# Minimum oxide thickness for a failure target

A gate oxide of total area $A$ must reach service time $t_s$ with a cumulative failure probability no larger than $F$. In the cell model of oxide breakdown, and for $F\ll 1$, this requires

$$
t_{\rm ox}\;\ge\;\frac{a_0\,\ln\!\left(\dfrac{A}{a_0^2F}\right)}{\alpha\,\ln\!\left(\dfrac{\tau}{t_s}\right)} .
$$

The derivation goes from one cell to one column, from one column to the whole chip, and from the chip's failure probability back to the thickness. At each **Predict** prompt, write down your own answer before reading on.

## Premises and symbols

**Geometry.** The oxide is divided into cubic cells of edge $a_0$. A column is a straight stack of cells running from one electrode to the other. The numbers of cells per column and of columns per chip are

$$
n=\frac{t_{\rm ox}}{a_0},\qquad N=\frac{A}{a_0^2}.
$$

Both are positive whole numbers. The area $A$ is the summed gate-oxide area of one chip, and all of it is under the same stress.

**Defects.** At time $t$ each cell is defective with the same probability $\lambda(t)$, independently of all other cells. A defective cell stays defective.

**Breakdown.** The chip fails at the first moment when all $n$ cells of at least one column are defective. Paths that step sideways from one column to another do not count.

**Defect growth.** The cell probability follows a power law,

$$
\lambda(t)=\left(\frac{t}{\tau}\right)^{\alpha},\qquad \alpha>0,\quad 0\le t\le\tau .
$$

Setting $t=\tau$ gives $\lambda=1$, so $\tau$ is the time at which the power law would fill every cell.

**Comparison of thicknesses.** The parameters $a_0$, $\alpha$ and $\tau$ have the same values for all thicknesses that are compared.

**Target.** Let $P(t)$ be the probability that a chip has failed by time $t$. The requirement is $P(t_s)\le F$, with $0<F\ll1$ and $0<t_s<\tau$. The symbol $\ln$ denotes the natural logarithm.

## Step 1: one column

> **Predict.** A column has $n$ cells, each defective with probability $\lambda$. What is the probability $p$ that the column is completely filled? Does it rise or fall when one more cell is added?

All $n$ cells must be defective. The cells are independent, so their probabilities multiply:

$$
p(t)=\lambda(t)^n=\left(\frac{t}{\tau}\right)^{\alpha n}.
$$

For $0<t<\tau$ the factor $\lambda$ lies between 0 and 1. One more cell multiplies $p$ by $\lambda$ and therefore lowers it. This is how thickness protects the oxide: each added layer of cells contributes one more factor $\lambda$.

The formula also shows how the thickness enters the time dependence. The exponent of $t$ is $\alpha$ for a single cell and $\alpha n$ for a column, so a thicker column has a steeper rise on a plot of $\ln p$ against $\ln t$.

## Step 2: the whole chip

> **Predict.** The chip has $N$ columns and fails when at least one of them is filled. Is it easier to calculate the probability of failure directly, or the probability of survival?

Survival is the simpler event, because it makes the same demand on every column: the column must not be filled. One column meets this demand with probability $1-p$.

Different columns share no cells. Since the cells are independent, the columns are independent too, and the survival probabilities multiply:

$$
1-P(t)=\left[1-p(t)\right]^N .
$$

Hence

$$
P(t)=1-\left[1-\left(\frac{t}{\tau}\right)^{\alpha n}\right]^N .
$$

This is a cumulative probability. Defects do not disappear, so a column that was filled at some time before $t$ is still filled at $t$. "Failed by time $t$" and "has a filled column at time $t$" are therefore the same event.

### A case small enough to count

> **Predict.** Take two columns of two cells each. What is $P$ in powers of $\lambda$?

The first column is filled with probability $\lambda^2$, and so is the second. Adding the two counts the case of both columns filled twice. That case has probability $\lambda^4$ and must be subtracted once:

$$
P=2\lambda^2-\lambda^4 .
$$

The general formula gives $1-(1-\lambda^2)^2$, which expands to the same expression.

The first term is the number of columns times the probability for one column. The second term corrects for multiple filled columns. The next step shows how to control this correction for any $N$.

## Step 3: bounds on the failure probability

The target is $P(t_s)\le F$. From here on, $p$ stands for $p(t_s)$. Because $0<t_s<\tau$, it satisfies $0<p<1$.

> **Predict.** Is $Np$ larger or smaller than the failure probability $P$?

The probability that at least one of several events occurs is no larger than the sum of their probabilities. Applied to the $N$ columns, this gives

$$
P\le Np .
$$

It follows that the condition

$$
Np\le F \qquad\text{(sufficient)}
$$

guarantees $P\le F$. A design that meets it meets the target.

Now ask the reverse question: if the target is met, what must be true of $Np$? Start from $P\le F$, which means

$$
(1-p)^N\ge 1-F .
$$

The logarithm is an increasing function, so taking it preserves the inequality:

$$
N\ln(1-p)\ge\ln(1-F).
$$

Multiplication by $-1$ reverses it:

$$
-N\ln(1-p)\le-\ln(1-F).
$$

To bring in $Np$, compare $-\ln(1-p)$ with $p$. Their difference is

$$
g(p)=-\ln(1-p)-p,\qquad g(0)=0,\qquad g'(p)=\frac{1}{1-p}-1=\frac{p}{1-p}\ge0 .
$$

The difference starts at zero and does not decrease, so $p\le-\ln(1-p)$. Therefore

$$
Np\le-N\ln(1-p)\le-\ln(1-F),
$$

and the target implies

$$
Np\le-\ln(1-F)\qquad\text{(necessary)}.
$$

## Step 4: use the small target

> **Predict.** The sufficient condition has $F$ on its right-hand side, and the necessary condition has $-\ln(1-F)$. What happens to these two limits when $F$ becomes small?

The power series of the logarithm gives

$$
-\ln(1-F)=F+\frac{F^2}{2}+\frac{F^3}{3}+\cdots .
$$

The ratio of the two limits tends to 1 as $F\to0$. To leading order in $F$, the sufficient and the necessary condition become the same condition:

$$
Np\le F .
$$

With the column probability from Step 1 inserted, this reads

$$
\frac{A}{a_0^2}\left(\frac{t_s}{\tau}\right)^{\alpha t_{\rm ox}/a_0}\le F .
$$

The thickness now stands in an exponent, where a logarithm can reach it.

## Step 5: solve for the thickness

> **Predict.** The base $t_s/\tau$ is smaller than 1. What does this do to the direction of the inequality when you divide by its logarithm?

Take the logarithm of both sides:

$$
\ln\frac{A}{a_0^2}+\frac{\alpha t_{\rm ox}}{a_0}\ln\frac{t_s}{\tau}\le\ln F .
$$

The quantity $\ln(t_s/\tau)$ is negative. Dividing by it would reverse the inequality. It is safer to replace it by $-\ln(\tau/t_s)$ first and to move that term to the right:

$$
\ln\frac{A}{a_0^2}-\ln F\le\frac{\alpha t_{\rm ox}}{a_0}\ln\frac{\tau}{t_s}.
$$

The two logarithms on the left combine:

$$
\ln\frac{A}{a_0^2F}\le\frac{\alpha t_{\rm ox}}{a_0}\ln\frac{\tau}{t_s}.
$$

Since $t_s<\tau$, the factor $\alpha\ln(\tau/t_s)/a_0$ is positive. Division by it keeps the direction of the inequality:

$$
\boxed{\;t_{\rm ox}\ge t_*\equiv\frac{a_0\ln\!\left(A/(a_0^2F)\right)}{\alpha\ln(\tau/t_s)}\;}
$$

This is the stated result. The arguments of both logarithms are dimensionless, and the prefactor $a_0$ supplies the unit of length.

## Step 6: the error of the small-target step

Step 4 replaced $-\ln(1-F)$ by $F$. The two bounds of Step 3 tell how far this can shift the thickness.

> **Predict.** Does the replacement make $t_*$ too large or too small?

The condition $Np\le F$ is sufficient, so $t_*$ is on the safe side. Solving the necessary condition in the same way as in Step 5 gives

$$
t_{\rm ox}\ge\frac{a_0}{\alpha\ln(\tau/t_s)}\ln\frac{N}{-\ln(1-F)}=t_*-\delta,
$$

with

$$
\delta=\frac{a_0}{\alpha\ln(\tau/t_s)}\ln\frac{-\ln(1-F)}{F}.
$$

If the thickness is treated as a continuous variable, the threshold of the full formula in Step 2 lies between $t_*-\delta$ and $t_*$.

A simple upper bound on $\delta$ follows from $\ln(1+x)\le x$ for $x\ge0$. With $x=F/(1-F)$,

$$
-\ln(1-F)=\ln\left(1+\frac{F}{1-F}\right)\le\frac{F}{1-F}.
$$

Dividing by $F$ and taking the logarithm gives

$$
0\le\delta\le\frac{-a_0\ln(1-F)}{\alpha\ln(\tau/t_s)} .
$$

The bound tends to zero with $F$, which confirms that the small-target step is consistent.

### Whole cells

The geometry premise allows whole numbers of cells. The smallest number that satisfies $t_{\rm ox}\ge t_*$ is

$$
n_{\min}=\left\lceil\frac{t_*}{a_0}\right\rceil ,
$$

where $\lceil x\rceil$ is the smallest whole number not below $x$. The corresponding thickness is $n_{\min}a_0$. If no whole number lies in the interval from $(t_*-\delta)/a_0$ up to, but not including, $t_*/a_0$, then the necessary condition rules out every smaller number of cells, and $n_{\min}$ is also the minimum for the full formula.

## Step 7: read the result

### Area and target

> **Predict.** Which needs more additional thickness: a chip with ten times the oxide area, or a failure target ten times stricter?

Area and target enter through the quotient $A/F$. Both changes multiply this quotient by 10, so both raise the threshold by the same amount:

$$
\Delta t_*=\frac{a_0\ln 10}{\alpha\ln(\tau/t_s)} .
$$

The increase does not depend on the starting values of $A$ and $F$. Multiplying the demand by a constant factor adds a constant thickness.

### Service time

> **Predict.** Does a longer service time enter the numerator or the denominator, and which way does it move $t_*$?

It enters the denominator. A longer $t_s$ makes $\ln(\tau/t_s)$ smaller and the threshold larger. To find the rate, note that

$$
\frac{d}{d\ln t_s}\ln\frac{\tau}{t_s}=-1 .
$$

The chain rule then gives

$$
\frac{dt_*}{d\ln t_s}=\frac{t_*}{\ln(\tau/t_s)}>0 .
$$

As $t_s$ approaches $\tau$ from below, the denominator tends to zero. For fixed $A/(a_0^2F)>1$, the required thickness then grows without bound: each cell is almost certain to be defective, and an additional cell hardly lowers the column probability.

### The inverse question

> **Predict.** Suppose the thickness is fixed. How long does the oxide last before the failure probability reaches $F$?

Set $Np(t_F)=F$, with $t_F$ the time sought, and solve for it:

$$
\left(\frac{t_F}{\tau}\right)^{\alpha n}=\frac{F}{N}
\quad\Longrightarrow\quad
t_F=\tau\left(\frac{a_0^2F}{A}\right)^{a_0/(\alpha t_{\rm ox})}.
$$

Inserting $t_{\rm ox}=t_*$ turns the exponent into $\ln(\tau/t_s)/\ln(A/(a_0^2F))$. The power then equals $\exp[-\ln(\tau/t_s)]=t_s/\tau$, and $t_F=t_s$. The thickness formula and the lifetime formula are two solutions of the same equation.

## Illustration: gate oxide of an automotive microcontroller

Consider a model microcontroller with a target of one failed chip per million. The service time counts the time under gate stress. The three cell parameters are assumed, so the resulting thickness belongs to this model.

| Quantity | Value | Status |
|---|---|---|
| Gate-oxide area $A$ | 0.1 cm² | given |
| Failure target $F$ | 10⁻⁶ | given |
| Service time $t_s$ | 7 × 10⁷ s | given |
| Cell edge $a_0$ | 1 nm | assumed |
| Growth exponent $\alpha$ | 0.6 | assumed |
| Filling time $\tau$ | 4 × 10¹³ s | assumed |

**Count the columns.** The chip contains $N=A/a_0^2=$ 1.00 × 10¹³ columns.

> **Predict.** Which contributes more to the numerator of the thickness formula, the number of columns or the strict target?

The two contributions are $\ln N=$ 29.9 and $\ln(1/F)=$ 13.8. The number of columns contributes more. Their sum is

$\ln(N/F)=$ 43.7.

**Evaluate the ageing term.** The time ratio gives $\ln(\tau/t_s)=$ 13.3, and multiplication by $\alpha$ gives 7.95. The probability that a given cell is defective at the end of service is $\lambda(t_s)=$ 3.51 × 10⁻⁴.

**Find the threshold.** Division of the two terms and multiplication by $a_0$ gives

$t_*=$ 5.50 nm.

The error bound of Step 6 gives $\delta\le$ 1.26 × 10⁻⁷ nm.

**Round to whole cells.** The smallest permitted number of cells is $n_{\min}=$ 6, which corresponds to an oxide thickness of 6 nm.

> **Predict.** Would one cell fewer still meet the target?

Compare the value of $Np$ at the end of service for the two thicknesses:

- With 6 cells per column, $Np=$ 1.88 × 10⁻⁸. This is below $F$, so the sufficient condition holds and the target is met.
- With 5 cells per column, $Np=$ 5.36 × 10⁻⁵. This is above $-\ln(1-F)$, so the necessary condition is violated and the target is missed.

At the service time, the curve for 5 cells per column is already above the target $F$, while the curve for 6 cells is still below it; each added cell makes the curve lower and steeper. Plotted is $Np(t)$, the upper bound on the failure probability, against the time under gate stress, with $A=$ 0.1 cm², $a_0=$ 1 nm, $\alpha=$ 0.6 and $\tau=$ 4 × 10¹³ s held fixed.

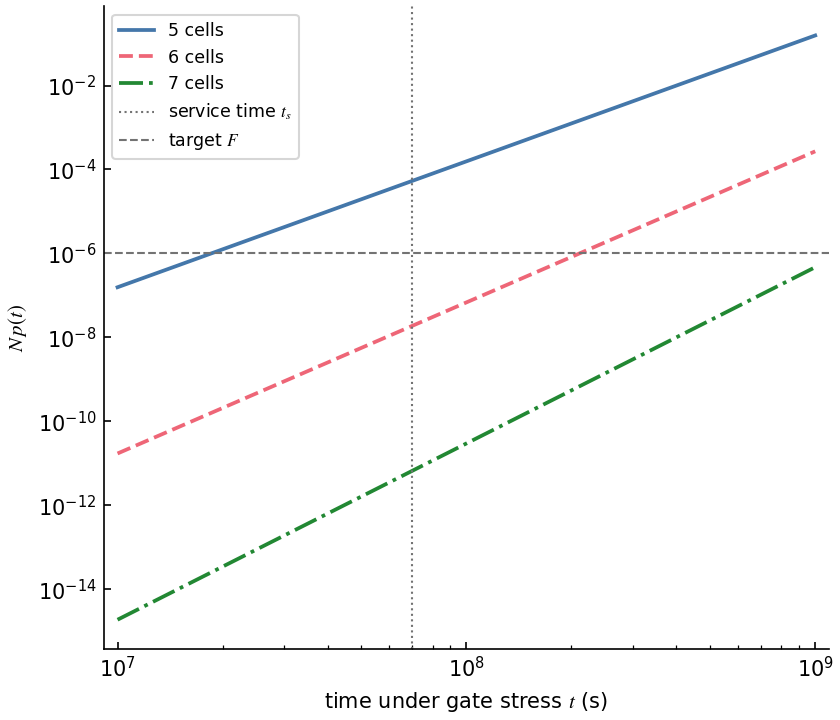

> **Predict.** The next product has ten times the gate-oxide area, with the same target and the same cell parameters. Does it need another layer of cells?

The threshold rises by 0.290 nm to 5.79 nm. This is still below the chosen thickness of 6 nm, so the same whole number of cells meets the target for the larger product as well.